Noise covariance and correlations in linear Langevin systems: the Lyapunov equation, the regression theorem and a two-stage RC ladder

1. Premises and conventions

The state x(t) is a column of n real variables that obeys

dx/dt = −A x + ξ(t).   (1)

The premises are:

• A is a real, constant n×n matrix whose eigenvalues all have positive real parts.
• The noise has zero mean and is white: ⟨ξ(t) ξ(t′)ᵀ⟩ = 2D δ(t − t′), where D is real, constant, symmetric and positive semidefinite.
• The noise after any time t is independent of the state at t.

The superscript ᵀ denotes the transpose, I the identity matrix and i the imaginary unit. Since every eigenvalue λ of A has Re λ > 0, the entries of exp(−At) are sums of polynomials in t times factors exp(−λt). Hence exp(−At) → 0 exponentially as t → ∞.

2. The stationary covariance

Multiply (1) by exp(At). The left side and the drift term combine into d[exp(At) x]/dt = exp(At) ξ. Integration from 0 to t gives

x(t) = exp(−At) x(0) + ∫₀ᵗ exp(−A(t−s)) ξ(s) ds.   (2)

Let x(0) have zero mean and covariance Σ(0). Then x(t) has zero mean too. In ⟨x(t) x(t)ᵀ⟩ the cross terms vanish, because x(0) is independent of the later noise. In the noise-noise term the delta function removes one of the two time integrals. With u = t − s,

Σ(t) = exp(−At) Σ(0) exp(−Aᵀt) + ∫₀ᵗ M(u) du,
M(u) = exp(−Au) 2D exp(−Aᵀu).   (3)

As t → ∞ the first term vanishes and the integral converges. The limit is

S = ∫₀^∞ M(u) du.   (4)

A system that starts with covariance S keeps it. Indeed exp(−At) M(u) exp(−Aᵀt) = M(u + t), so the first term of (3) becomes the integral of M from t to ∞. The second term supplies the part from 0 to t, and the sum is S.

3. The Lyapunov equation

Differentiation of M gives dM/du = −A M − M Aᵀ. Integrate this from 0 to ∞. The left side yields M(∞) − M(0) = −2D, and the right side yields −A S − S Aᵀ. Therefore

A S + S Aᵀ = 2D.   (5)

The solution is unique. If two matrices solve (5), their difference Δ satisfies A Δ + Δ Aᵀ = 0. Then exp(−Au) Δ exp(−Aᵀu) has zero derivative, so it equals its value Δ at u = 0 for all u. It also tends to zero as u → ∞, so Δ = 0. Any matrix that satisfies (5) is thus the stationary covariance.

4. The regression theorem

Define the stationary correlation matrix K(t) = ⟨x(t) x(0)ᵀ⟩, where x(0) has zero mean and covariance S. For t ≥ 0, multiply (2) from the right by x(0)ᵀ and average. The noise term drops out by independence, which leaves

K(t) = exp(−At) S,  t ≥ 0.   (6)

For negative times, stationarity gives K(−t) = ⟨x(0) x(t)ᵀ⟩ = K(t)ᵀ = S exp(−Aᵀt), with t ≥ 0.

If x(0) has a known value x₀, the average of (2) is exp(−At) x₀. The mean relaxation from a prepared state and the correlation of spontaneous fluctuations therefore share the same propagator exp(−At). This is the regression theorem.

5. The spectral matrix

Define G(ω) = ∫ K(t) exp(iωt) dt over all t. This is a double-sided spectrum, with inverse K(t) = ∫ G(ω) exp(−iωt) dω/2π. The positive times contribute

∫₀^∞ exp(−(A − iωI)t) dt S = (A − iωI)⁻¹ S,

and the negative times contribute S (Aᵀ + iωI)⁻¹. Take (A − iωI)⁻¹ out on the left and (Aᵀ + iωI)⁻¹ on the right:

G(ω) = (A − iωI)⁻¹ [S(Aᵀ + iωI) + (A − iωI)S] (Aᵀ + iωI)⁻¹.

The terms in iω cancel inside the bracket, and (5) turns the rest into 2D. Hence

G(ω) = (A − iωI)⁻¹ 2D (Aᵀ + iωI)⁻¹.   (7)

6. Closed form for two variables

For n = 2 write τ = tr A, δ = det A and B = A − τI. The eigenvalues are either two positive numbers or a complex-conjugate pair with positive real part, so τ > 0 and δ > 0. The claim is

S = [δ D + B D Bᵀ]/(τδ).   (8)

The Cayley–Hamilton theorem states A² − τA + δI = 0, which is the same as A B = −δI. Multiply (8) by A from the left:

A S = [δ A D − δ D Bᵀ]/(τδ) = [A D − D Aᵀ + τD]/τ = D + (A D − D Aᵀ)/τ.

The matrix S in (8) is symmetric, so S Aᵀ is the transpose of A S, namely D − (A D − D Aᵀ)/τ. The two add up to 2D. Equation (5) holds, and by uniqueness (8) is the stationary covariance.

7. The two-stage RC ladder

The filter input is held at ground. Resistor R₁ connects the input to node 1, and R₂ connects node 1 to node 2, which is the output. Capacitors C₁ and C₂ connect nodes 1 and 2 to ground. The resistors have temperatures T₁ and T₂, and the capacitors are lossless.

Each resistor carries a parallel noise current, j₁ into node 1 and j₂ from node 1 to node 2. The two are independent. The classical Nyquist theorem, taken as a premise at all frequencies, gives ⟨j(t) j(t′)⟩ = (2kT/R) δ(t − t′) for each resistor at its own temperature, where k is the Boltzmann constant. Current balance at the nodes reads

C₁ dV₁/dt = −V₁/R₁ − (V₁ − V₂)/R₂ + j₁ − j₂,
C₂ dV₂/dt = (V₁ − V₂)/R₂ + j₂.

With x = (V₁, V₂)ᵀ the matrix elements are

A₁₁ = (1/R₁ + 1/R₂)/C₁,  A₁₂ = −1/(R₂C₁),
A₂₁ = −1/(R₂C₂),  A₂₂ = 1/(R₂C₂),

D₁₁ = k(T₁/R₁ + T₂/R₂)/C₁²,
D₁₂ = D₂₁ = −kT₂/(R₂C₁C₂),
D₂₂ = kT₂/(R₂C₂²).

Define P = R₁R₂C₁C₂ and Θ = R₁C₁ + (R₁ + R₂)C₂. Direct evaluation gives tr A = Θ/P and det A = 1/P. The eigenvalues are

λ± = [Θ ± √(Θ² − 4P)]/(2P).   (9)

The discriminant (tr A)² − 4 det A equals (A₁₁ − A₂₂)² + 4A₁₂A₂₁, and A₁₂A₂₁ = 1/(R₂²C₁C₂) is positive. The eigenvalues are therefore real and distinct. Their sum and product are positive, so both are positive and the premise on A is met.

Covariance. Equation (8) is linear in D, so D can be split into two parts.

First part: both resistors at T₂. The matrix A diag(kT₂/C₁, kT₂/C₂) is symmetric and equals D at T₁ = T₂. Adding its transpose gives 2D, so this part of S is diag(kT₂/C₁, kT₂/C₂).

Second part: the remainder of D has the single nonzero element d = k(T₁ − T₂)/(R₁C₁²) in position 11. The first column of B is (−A₂₂, A₂₁)ᵀ, and both of its entries equal −1/(R₂C₂). The term B D Bᵀ thus has all four elements equal to d/(R₂C₂)². Division by τδ = Θ/P² gives k(T₁ − T₂)R₁/Θ for each element. The term δD adds d/τ = k(T₁ − T₂)R₂C₂/(C₁Θ) to element 11.

The sum of both parts is

S₁₁ = kT₂/C₁ + k(T₁ − T₂)(R₁C₁ + R₂C₂)/(C₁Θ),
S₁₂ = k(T₁ − T₂)R₁/Θ,
S₂₂ = kT₂/C₂ + k(T₁ − T₂)R₁/Θ.   (10)

At equal temperatures the node voltages are uncorrelated at equal times and the resistances drop out of S. A temperature difference gives the equal-time covariance S₁₂ the sign of T₁ − T₂.

Output correlation. For distinct eigenvalues,

exp(−At) = p(t) I − q(t) A,
p = [λ₊ exp(−λ₋t) − λ₋ exp(−λ₊t)]/(λ₊ − λ₋),
q = [exp(−λ₋t) − exp(−λ₊t)]/(λ₊ − λ₋).

To verify this, let the right side act on an eigenvector of A. With eigenvalue λ₋ or λ₊ it gives the factor exp(−λ₋t) or exp(−λ₊t), and the two eigenvectors form a basis. Element 22 of (5) reads 2(A S)₂₂ = 2D₂₂. Equation (6) then becomes

K₂₂(t) = p(t) S₂₂ − q(t) kT₂/(R₂C₂²),  t ≥ 0.   (11)

Output spectrum. The determinant of A − iωI is (1 − ω²P − iωΘ)/P. The second row of its inverse, applied to the noise vector ((j₁ − j₂)/C₁, j₂/C₂)ᵀ, gives the output amplitude

[R₁ j₁ + R₂(1 − iωR₁C₁) j₂]/(1 − ω²P − iωΘ).

The currents are independent, so their squared contributions add:

G₂₂(ω) = 2k [T₁R₁ + T₂R₂(1 + ω²R₁²C₁²)]/[(1 − ω²P)² + ω²Θ²].   (12)

8. Numerical illustration

Consider a model on-chip ladder with assumed values R₁ = 10 kΩ, R₂ = 20 kΩ, C₁ = 1 pF and C₂ = 0.5 pF. The first resistor is at T₁ = 400 K and the second at T₂ = 300 K.

Time constants: Θ = 25 ns, and (9) gives 1/λ₊ = 5 ns and 1/λ₋ = 20 ns.

Covariance from (10):

S₁₁ = 0.00525 mV²
S₁₂ = 5.52 × 10⁻⁴ mV²
S₂₂ = 0.00884 mV²

The rms output noise is √S₂₂ = 0.0940 mV. With both resistors at T₂ it would be √(kT₂/C₂) = 0.0910 mV. The correlation coefficient of the two node voltages is S₁₂/√(S₁₁S₂₂) = 0.0811.

Correlation from (11): at a lag of 10 ns, K₂₂ = 0.00415 mV², which is a fraction 0.469 of the output variance.

Spectrum from (12): at zero frequency G₂₂(0) = 2k(T₁R₁ + T₂R₂) = 276 nV² s, in the double-sided convention. The integral of G₂₂ over all ω, divided by 2π, returns the output variance S₂₂ stated above.

The angular frequency ω is varied in the plot of G₂₂ from (12) and its contributions from the two resistors, with all resistances, capacitances and temperatures fixed at the values above. Both contributions are flat at low frequency. At high frequency the part from R₁ falls more steeply, so that nearly all of the remaining output noise comes from R₂.

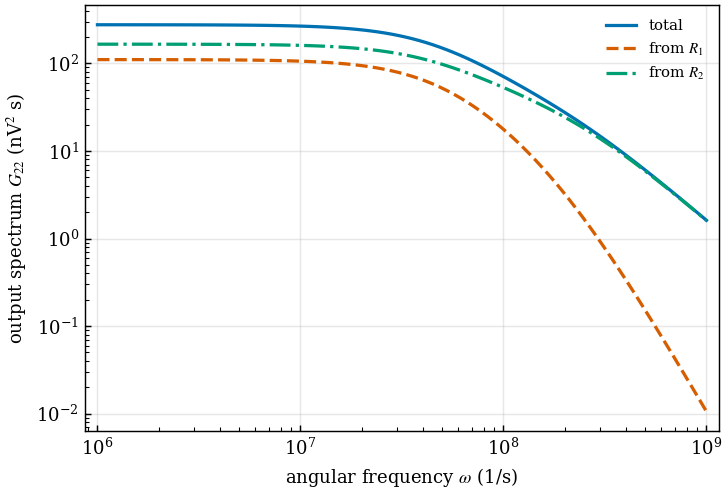

